**The statement under comment.** A junction that carries

$$I=I_s\,e^{V/a},\qquad a=nV_t,\qquad V_t=\frac{k_BT}{q},$$

is drawn with $V$ in volts and $I$ in amperes. The radius of curvature of the drawn curve is smallest at

$$V_{\rm crit}=a\ln\frac{a}{\sqrt2\,R_0I_s},\qquad R_0=1\ \mathrm{V/A}.$$

Junction limiting of SPICE type uses this voltage as the threshold above which a Newton update may be shortened.

**The problem.** The base-emitter junction of a model SiGe transistor is described by this law, with unknown $I_s$ and $n$. The readings below are made for the exercise. They belong to one constant temperature, read as 300 K with standard uncertainty 0.5 K. Each current has an independent relative standard uncertainty $\sigma$ of 1 %, rounding included; the voltages are taken as exact until the comment on offsets.

| $V$ (V) | $I$ (A) |
|---|---|
| 0.60 | 7.68 × 10⁻⁹ |
| 0.65 | 5.03 × 10⁻⁸ |
| 0.70 | 3.40 × 10⁻⁷ |
| 0.75 | 2.24 × 10⁻⁶ |
| 0.80 | 1.51 × 10⁻⁵ |

Find $n$, $I_s$ and $V_{\rm crit}$, with their uncertainties.

## Comments on the curve

**1. On “V in volts and I in amperes”.** A radius of curvature needs a common length scale on both axes. The graph uses the pure numbers $x=V/(1\ \mathrm V)$ and $y=I/(1\ \mathrm A)$. Its slope is

$$s=\frac{dy}{dx}=R_0\frac{dI}{dV}=\frac{R_0I}{a}.$$

The factor $R_0$ has the numerical value 1 in these units, so it disappears from formulas written in plain numbers. Keeping it makes the argument of the logarithm dimensionless.

**2. On “smallest radius”.** For a graph $y(x)$ the radius is $(1+y'^2)^{3/2}/|y''|$. Here $y'=s$, and since $s$ is proportional to $e^{V/a}$, $y''=s\,(1\ \mathrm V)/a$. Expressed as a length on the voltage axis, the radius is therefore

$$\rho=a\,\frac{(1+s^2)^{3/2}}{s}.$$

Its logarithmic derivative is

$$\frac{d\ln\rho}{d\ln s}=\frac{3s^2}{1+s^2}-1=\frac{2s^2-1}{1+s^2}.$$

This is negative for $s<1/\sqrt2$ and positive for $s>1/\sqrt2$. As $V$ runs over the real line, $s$ rises monotonically through all positive values, so there is one minimum and it is global. It lies at

$$s=\frac1{\sqrt2},\qquad I_{\rm crit}=\frac{a}{\sqrt2\,R_0},\qquad \rho_{\min}=\frac{3\sqrt3}{2}\,a.$$

Solving $I_se^{V/a}=I_{\rm crit}$ for $V$ gives the stated $V_{\rm crit}$.

**3. On the missing “−1”.** The law $I=I_s(e^{V/a}-1)$ is the same curve moved down by $I_s$. A translation changes neither slope nor curvature, so $V_{\rm crit}$ stays where it is. The current at that point becomes $I_{\rm crit}-I_s$.

## Comments on the inference

**4. On getting two parameters from a line.** Put $z_i=\ln(I_i/1\ \mathrm A)$. The model becomes

$$z=\ln\frac{I_s}{1\ \mathrm A}+bV,\qquad b=\frac1a.$$

To first order, an equal relative uncertainty $\sigma$ of the currents is an equal absolute uncertainty $\sigma$ of the $z_i$. All points then have the same weight in a least-squares fit. With the means $\bar V$, $\bar z$ and $S=\sum_i(V_i-\bar V)^2$,

$$b=\frac{\sum_i(V_i-\bar V)z_i}{S},\qquad I_s=(1\ \mathrm A)\,e^{\bar z-b\bar V}.$$

The readings give $b=$ 37.93 V⁻¹ and $a=$ 26.37 mV. At the stated temperature $V_t=$ 25.85 mV, hence

$n=a/V_t=$ 1.0199, and $I_s=$ 1.00 aA, where 1 aA is $10^{-18}$ A.

**5. On whether the line fits.** The residuals $r_i=z_i-\bar z-b(V_i-\bar V)$ are, in the order of the table and in units of $\sigma$: 0.69, -1.01, 0.45, -0.66 and 0.52. Their squares add up to 2.41. For five independent errors of variance $\sigma^2$ and two fitted parameters the expected sum is $5-2=3$. The sum found is below this expectation, so its size gives no reason to enlarge $\sigma$.

**6. On the errors of slope and intercept.** The slope is a linear combination of the $z_i$ with coefficients $(V_i-\bar V)/S$. Independent errors therefore give

$$\sigma_b^2=\frac{\sigma^2}{S},\qquad \sigma_{\bar z}^2=\frac{\sigma^2}{5},\qquad \mathrm{cov}(b,\bar z)=\frac{\sigma^2}{5S}\sum_i(V_i-\bar V)=0.$$

The mean and the slope are uncorrelated. The intercept combines them as $\bar z-b\bar V$, so

$$\sigma_{\ln I_s}^2=\sigma^2\left(\frac15+\frac{\bar V^2}{S}\right).$$

This gives a relative uncertainty of 4.4 % for $I_s$, or 0.04 aA. It exceeds the uncertainty of a single current because the fitted line is extended from $\bar V=$ 0.70 V back to zero voltage.

**7. On the temperature.** The fit determines $a$ without a thermometer; $T$ enters when $a$ is divided by $V_t$. For independent errors,

$$\left(\frac{\sigma_n}{n}\right)^2=\left(\frac{\sigma_b}{b}\right)^2+\left(\frac{\sigma_T}{T}\right)^2,$$

which gives $\sigma_n=$ 0.0024. The threshold contains $n$ and $T$ through the product $a$. A wrong thermometer reading thus changes the reported $n$ and leaves the inferred $V_{\rm crit}$ unchanged, provided that the junction temperature was constant during the sweep and $V_{\rm crit}$ is used at that same temperature.

**8. On the threshold itself.** Inserting $a$ and $I_s$ gives

$V_{\rm crit}=$ 987.8 mV, with $I_{\rm crit}=$ 18.6 mA and $\rho_{\min}=$ 68.5 mV.

The point lies above the highest measured voltage. Its value rests on the premise that the junction element obeys the same exponential law, with the same $a$ and $I_s$, up to $V_{\rm crit}$.

**9. On carrying the errors to the threshold.** The errors of $I_s$ and $a$ are correlated, because both contain the error of $b$. The uncorrelated pair $(\bar z,b)$ avoids the covariance term. Substituting $\ln(I_s/1\ \mathrm A)=\bar z-b\bar V$ into the threshold gives

$$V_{\rm crit}=\bar V+\frac{L-\bar z}{b},\qquad L=\ln\frac{I_{\rm crit}}{1\ \mathrm A}=-\ln\!\left(\sqrt2\,b\cdot1\ \mathrm V\right).$$

Since $dL/db=-1/b=-a$, the derivatives are

$$\frac{\partial V_{\rm crit}}{\partial\bar z}=-a,\qquad
\frac{\partial V_{\rm crit}}{\partial b}=-a(V_{\rm crit}-\bar V)-a^2.$$

The last term, $-a^2$, appears because the target current $I_{\rm crit}$ itself moves with the slope. The result is

$$\sigma_{V_{\rm crit}}=a\sigma\sqrt{\frac15+\frac{(V_{\rm crit}-\bar V+a)^2}{S}},$$

which equals 0.54 mV.

**10. On what happens if the correlation is dropped.** At fixed $I_s$, $\partial V_{\rm crit}/\partial a=V_{\rm crit}/a+1$; at fixed $a$, $\partial V_{\rm crit}/\partial\ln I_s=-a$. With $\sigma_a=a^2\sigma_b$, adding the two contributions as if they were independent would give

$$\sqrt{a^2\sigma_{\ln I_s}^2+a^2(V_{\rm crit}+a)^2\sigma_b^2},$$

or 2.06 mV. This is 3.8 times the value from comment 9. A steeper fitted line has a smaller $a$ and also a smaller $I_s$; the first change lowers $V_{\rm crit}$ and the second raises it, so they partly cancel. Reporting $I_s$ and $n$ with separate error bars and no covariance loses this cancellation.

**11. On a voltage offset.** Let every voltage reading be too high by the same $\delta$. The slope is unchanged, while the fitted saturation current becomes $I_se^{-\delta/a}$. Then

$$a\ln\frac{a}{\sqrt2R_0I_se^{-\delta/a}}=V_{\rm crit}+\delta.$$

An assumed offset of 1 mV lowers the inferred $I_s$ by 3.7 % and raises the inferred threshold by 1 mV. That shift is larger than the random uncertainty found in comment 9. Repeating the sweep with the same offset does not average it away.

## Comments on the use of the threshold

**12. On the word “critical”.** Replacing $R_0$ by $\lambda R_0$ changes the threshold by $-a\ln\lambda$. If the current axis is marked in milliamperes, $R_0$ becomes 1 V/mA and $\lambda=10^3$. The same junction then has its sharpest bend 182 mV lower, at 806 mV. The sharpest bend thus depends on the junction and on the chosen axes together. A program that stores currents in another unit must keep $R_0=1$ V/A explicitly if it is to reproduce the same threshold.

Marking the current axis in milliamperes instead of amperes moves the minimum of the radius of curvature to a lower voltage and leaves its value unchanged. The curves show $\rho$, expressed as a length on the voltage axis, for the same junction with $a=$ 26.37 mV and $I_s=$ 1.00 aA held fixed.

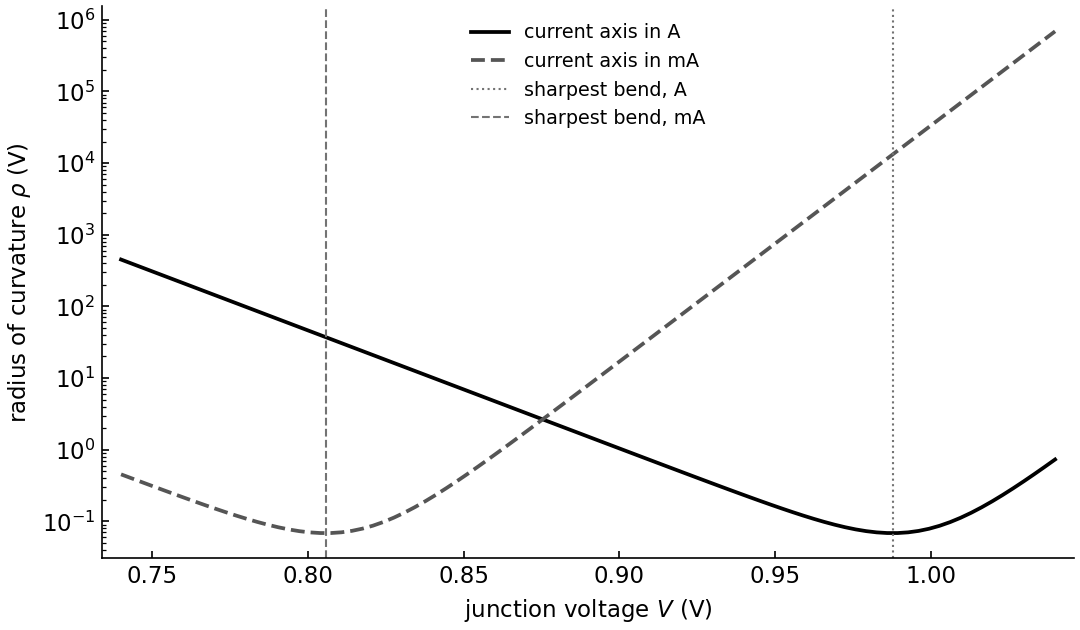

**13. On what the threshold lets through.** A proposed voltage at or below $V_{\rm crit}$ is accepted without shortening. By monotonicity its junction current is at most $I_{\rm crit}$ and its conductance $I/a$ at most $1/(\sqrt2R_0)$.

**14. On how a larger proposal is shortened.** Let $V_k>0$ be the present voltage, $I_k=I_se^{V_k/a}$ its current and $V_*>V_k$ the Newton proposal. The rule considered here acts if $V_*>V_{\rm crit}$ and $V_*-V_k>2a$. It keeps the current predicted by the tangent and finds the voltage at which the exponential carries that current:

$$I_se^{V_{k+1}/a}=I_k\left(1+\frac{V_*-V_k}{a}\right),$$

$$V_{k+1}=V_k+a\ln\left(1+\frac{V_*-V_k}{a}\right).$$

Since $\ln(1+u)<u$ for $u>0$, the accepted step is shorter than the proposed one and has the same sign.

Take $V_k=$ 0.80 V and $V_*=$ 1.50 V as given values for one iteration of the inferred model. Both conditions hold. Evaluating the exponential at the proposal would give 5.1 × 10⁶ A. The rule instead accepts $V_{k+1}=$ 0.887 V, where the current is 0.41 mA.

**Answer.** For the model junction, with standard uncertainties from the current and temperature readings:

- $n=$ 1.0199 ± 0.0024
- $I_s=$ (1.00 ± 0.04) aA
- $V_{\rm crit}=$ (987.8 ± 0.5) mV for $R_0=1$ V/A

A common voltage offset $\delta$ adds $\delta$ to the last value.